\section{Valley splitting linear in field at a single sharp interface}

\subsection{Premises and conventions}

The interface lies at $z=0$, with the semiconductor at $z>0$ and the barrier at $z<0$. The elementary charge is $q>0$, and the field strength $F>0$ has the sign that presses electrons against the interface. The premises are as follows.

\begin{enumerate}
\item Two valleys share the same confinement mass $m$, and this mass is the same on both sides of the interface. In-plane motion separates and adds the same energy to both valleys. Spin is a spectator, so levels are counted per spin.
\item The potential energy of the envelope function is
\begin{equation}
V(z)=\begin{cases} V_0, & z<0,\\ qFz, & z>0,\end{cases}
\label{vs:pot}
\end{equation}
with $V_0>0$. The field is uniform in the semiconductor and is set to zero in the barrier.
\item The valleys, labelled $|+\rangle$ and $|-\rangle$, are coupled at the interface by
\begin{equation}
H'=\delta(z)\left(v\,|+\rangle\langle -|+v^{*}\,|-\rangle\langle +|\right),
\label{vs:coup}
\end{equation}
where the complex constant $v=|v|e^{i\varphi}$ has the dimension of energy times length and does not depend on $F$ or on the subband.
\end{enumerate}

Without $H'$, each valley has the same envelope equation
\begin{equation}
-\frac{\hbar^2}{2m}\psi_n''+V(z)\psi_n=E_n\psi_n,\qquad \int_{-\infty}^{\infty}\psi_n^2\,dz=1,
\label{vs:schr}
\end{equation}
with $n=0,1,2,\dots$ and $E_n<V_0$ for a bound subband. The solution that decays at $z\to+\infty$ is unique up to a factor, so $\psi_n$ is nondegenerate within one valley and can be chosen real. Both $\psi_n$ and $\psi_n'$ are continuous at $z=0$, the latter because the masses are equal and the potential step is finite. Since $V\ge 0$ and the kinetic energy is positive, $E_n>0$.

\subsection{Force balance at the interface}

Multiplying Eq.~(\ref{vs:schr}) by $2\psi_n'$ gives, on either side of the interface,
\begin{equation}
-\frac{\hbar^2}{2m}\frac{d}{dz}\left(\psi_n'^2\right)+\left[V(z)-E_n\right]\frac{d}{dz}\left(\psi_n^2\right)=0 .
\label{vs:mult}
\end{equation}
In the semiconductor, integration from $0$ to $\infty$, with the second term integrated by parts, yields
\begin{equation}
\frac{\hbar^2}{2m}\psi_n'(0)^2+E_n\psi_n(0)^2=qF\,P_n,\qquad P_n=\int_0^\infty\psi_n^2\,dz .
\label{vs:right}
\end{equation}
The boundary terms at infinity vanish because the bound state decays there. In the barrier, integration from $-\infty$ to $0$ yields
\begin{equation}
-\frac{\hbar^2}{2m}\psi_n'(0)^2+(V_0-E_n)\psi_n(0)^2=0 .
\label{vs:left}
\end{equation}
The derivative terms in Eqs.~(\ref{vs:right}) and (\ref{vs:left}) contain the same mass and the same slope. Adding the equations therefore removes both the slope and the energy:
\begin{equation}
V_0\,\psi_n(0)^2=qF\,P_n .
\label{vs:force}
\end{equation}
The left side is the mean force exerted by the step, and the right side is the mean force exerted by the field. The factor $P_n$ appears because the field acts on the part of the electron in the semiconductor.

This factor follows from the barrier solution
\begin{equation}
\psi_n(z)=\psi_n(0)e^{\kappa_n z}\quad(z<0),\qquad
\kappa_n=\frac{\sqrt{2m(V_0-E_n)}}{\hbar},
\label{vs:kappa}
\end{equation}
which gives
\begin{equation}
P_n=1-\int_{-\infty}^{0}\psi_n^2\,dz=1-\frac{\psi_n(0)^2}{2\kappa_n}.
\label{vs:pn}
\end{equation}
Inserting Eq.~(\ref{vs:pn}) into Eq.~(\ref{vs:force}) and solving for the interface density gives
\begin{equation}
\psi_n(0)^2=\frac{qF}{V_0+qF/(2\kappa_n)}
=\frac{qF}{V_0}\,\frac{1}{1+\eta_n},\qquad
\eta_n=\frac{qF}{2\kappa_nV_0}.
\label{vs:dens}
\end{equation}

\subsection{Splitting of the twofold level}

In the basis $\psi_n|+\rangle$, $\psi_n|-\rangle$, the coupling (\ref{vs:coup}) has the matrix
\begin{equation}
\psi_n(0)^2\begin{pmatrix}0&v\\ v^{*}&0\end{pmatrix}.
\label{vs:matrix}
\end{equation}
The vectors $\chi_s=(1,\,s\,e^{-i\varphi})^{T}/\sqrt2$, with $s=\pm1$, are its eigenvectors, and the eigenvalues are $s|v|\psi_n(0)^2$. First-order degenerate perturbation theory then gives the splitting
\begin{equation}
\Delta_n^{(1)}=2|v|\,\psi_n(0)^2=\frac{2|v|qF}{V_0}\,\frac{1}{1+\eta_n}.
\label{vs:first}
\end{equation}
Because $\eta_n>0$ implies $1-\eta_n<1/(1+\eta_n)<1$, this splitting is bounded by
\begin{equation}
(1-\eta_n)\frac{2|v|qF}{V_0}<\Delta_n^{(1)}<\frac{2|v|qF}{V_0}.
\label{vs:bound}
\end{equation}
The linear law follows once $\eta_n$ is shown to vanish at small field. This requires the energies.

\subsection{Energies and the linear limit}

Define the length and energy scales
\begin{equation}
\ell=\left(\frac{\hbar^2}{2mqF}\right)^{1/3},\qquad \varepsilon=qF\ell,
\label{vs:scales}
\end{equation}
which satisfy $\hbar^2/(2m\ell^2)=\varepsilon$. With $e=E/\varepsilon$ and $u=V_0/\varepsilon$, the decaying solution for $z>0$ is proportional to $\mathrm{Ai}(z/\ell-e)$. Matching its logarithmic derivative to the barrier solution gives
\begin{equation}
R(e)\equiv\frac{\mathrm{Ai}'(-e)}{\mathrm{Ai}(-e)}=\sqrt{u-e}.
\label{vs:quant}
\end{equation}
The Airy equation $\mathrm{Ai}''(x)=x\,\mathrm{Ai}(x)$ implies
\begin{equation}
\frac{dR}{de}=e+R^2 ,
\label{vs:riccati}
\end{equation}
so $R$ rises for $e>0$ between its poles.

Let $-a_j$ and $-a_j'$ be the zeros of $\mathrm{Ai}$ and $\mathrm{Ai}'$, ordered as $0<a_1'<a_1<a_2'<a_2<\dots$. On the interval from $a_{n+1}'$ to $a_{n+1}$, $R$ rises from zero to infinity. Between $0$ and $a_1'$, and between $a_n$ and $a_{n+1}'$ for $n\ge1$, it is negative and cannot equal the positive root in Eq.~(\ref{vs:quant}). If $V_0>a_{n+1}\varepsilon$, the falling function $\sqrt{u-e}$ crosses $R$ once in the stated interval. Hence
\begin{equation}
a_{n+1}'\,\varepsilon<E_n<a_{n+1}\,\varepsilon .
\label{vs:interval}
\end{equation}
As $F\to0$ at fixed $n$, the scale $\varepsilon\propto F^{2/3}$ vanishes. The level then exists, $E_n\to0$, and $\kappa_n\to\sqrt{2mV_0}/\hbar$. It follows that $\eta_n\to0$ and
\begin{equation}
\boxed{\;\lim_{F\to0}\frac{\Delta_n^{(1)}}{F}=\frac{2|v|q}{V_0}\;},\qquad
\Delta_n^{(1)}\simeq\frac{2|v|qF}{V_0}\quad(\eta_n\ll1).
\label{vs:linear}
\end{equation}
The slope contains neither $n$ nor $m$: ground and excited subbands have the same linear splitting at leading order, although their energies differ.

\subsection{Derivation from the coupled energies}

The vectors $\chi_s$ do not depend on $z$. They therefore separate the full Hamiltonian, including $H'$, into two scalar problems with interface potentials $s|v|\delta(z)$. Integrating the envelope equation across $z=0$ gives
\begin{equation}
\psi'(0^+)-\psi'(0^-)=\frac{2m}{\hbar^2}\,s|v|\,\psi(0),
\label{vs:jump}
\end{equation}
and the quantisation condition becomes
\begin{equation}
R(e)=\sqrt{u-e}+s\,g,\qquad g=\frac{|v|}{\varepsilon\ell}.
\label{vs:fullquant}
\end{equation}
Let $e_n(sg)$ be the root that continues $E_n/\varepsilon$ from $g=0$. Differentiating Eq.~(\ref{vs:fullquant}) with respect to $sg$ at zero coupling, and using Eq.~(\ref{vs:riccati}) with $R^2=u-e$, gives
\begin{equation}
\left(u+\frac{1}{2\kappa_n\ell}\right)\frac{de_n}{d(sg)}=1 .
\label{vs:implicit}
\end{equation}
The first-order energy shift is therefore
\begin{equation}
\delta E_{n,s}=\frac{\varepsilon s g}{u+1/(2\kappa_n\ell)}
=\frac{s|v|\,qF}{V_0+qF/(2\kappa_n)},
\label{vs:shift}
\end{equation}
in agreement with Eqs.~(\ref{vs:dens}) and (\ref{vs:first}). The full splitting
\begin{equation}
\Delta_n=\varepsilon\left[e_n(g)-e_n(-g)\right]
\label{vs:fullsplit}
\end{equation}
is odd in $g$, so its first correction beyond Eq.~(\ref{vs:first}) is of order $|v|^3$.

\subsection{Illustration: first excited subband at a silicon--SiO$_2$ interface}

Consider a model of the twofold valleys at a silicon--SiO$_2$ interface in a given field $F=0.01$~V/nm. The assumed parameters are a common mass $m=0.9\,m_e$, with $m_e$ the free-electron mass, a barrier $V_0=3$~eV and a coupling $|v|=20$~meV\,nm. The results below belong to this model.

Equation~(\ref{vs:scales}) gives $\ell=1.62$~nm and $\varepsilon=16.2$~meV, hence $u=185$. For the first excited subband, $n=1$, the root of Eq.~(\ref{vs:quant}) is $e=4.014$. It corresponds to
\begin{equation}
E_1=64.9~\mathrm{meV},\qquad
\kappa_1=8.33~\mathrm{nm}^{-1}.
\end{equation}
The correction parameter is $\eta_1=0.0200\,\%$, and the inverse interface density is $1/\psi_1(0)^2=300.06$~nm. The linear law and the first-order result with finite barrier penetration are
\begin{equation}
\frac{2|v|qF}{V_0}=0.13333~\mathrm{meV},\qquad
\Delta_1^{(1)}=0.13331~\mathrm{meV}.
\end{equation}

Solving Eq.~(\ref{vs:fullquant}) for both signs of $s$ gives the full splitting $\Delta_1=0.13372$~meV. Its relative difference from first order is $(\Delta_1-\Delta_1^{(1)})/\Delta_1^{(1)}=0.31\,\%$.

The coupling $|v|$ is varied in the figure, which compares the full splitting of the first excited subband with the first-order result at fixed $F=0.01$~V/nm, $m=0.9\,m_e$ and $V_0=3$~eV. The two curves merge at weak coupling, while at stronger coupling the full splitting rises increasingly above the first-order line.

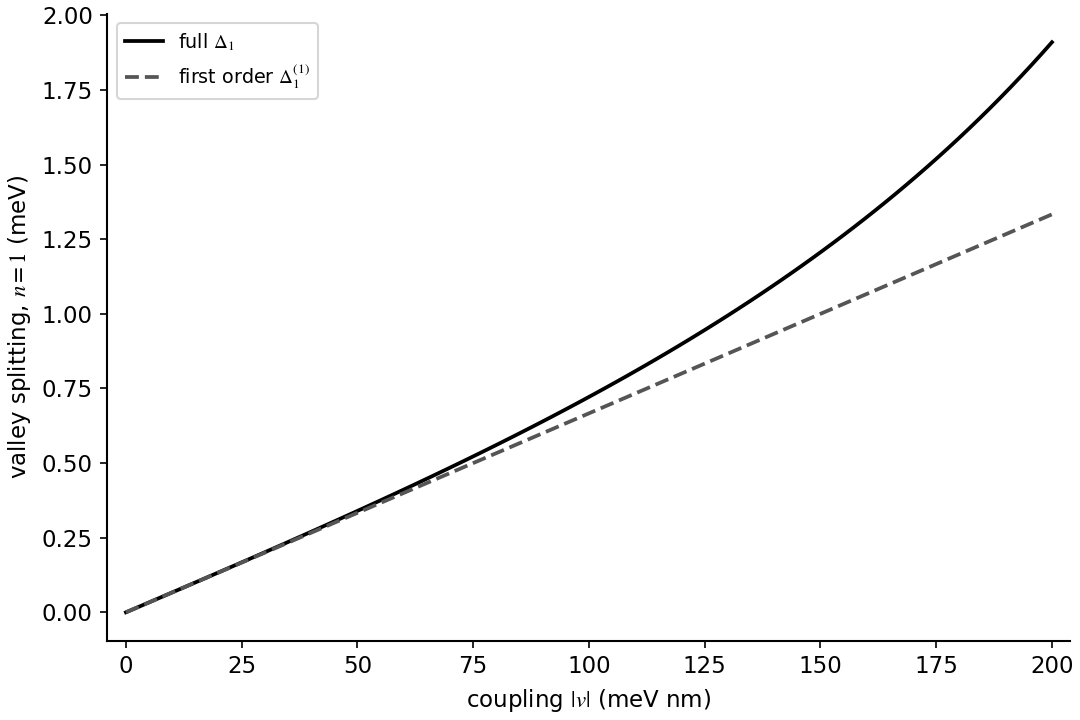

Two further evaluations display the content of the linear law. At half the field, normalising the Airy solution numerically gives a first-order splitting equal to $0.50005$ times that at the full field. At the full field, the ground subband has energy $E_0=36.6$~meV, while its first-order splitting differs from that of the excited subband by $0.96$ parts per million. In this model, the excited twofold subband thus has a valley splitting of
\begin{equation}
\Delta_1\simeq 0.134~\mathrm{meV}.
\end{equation}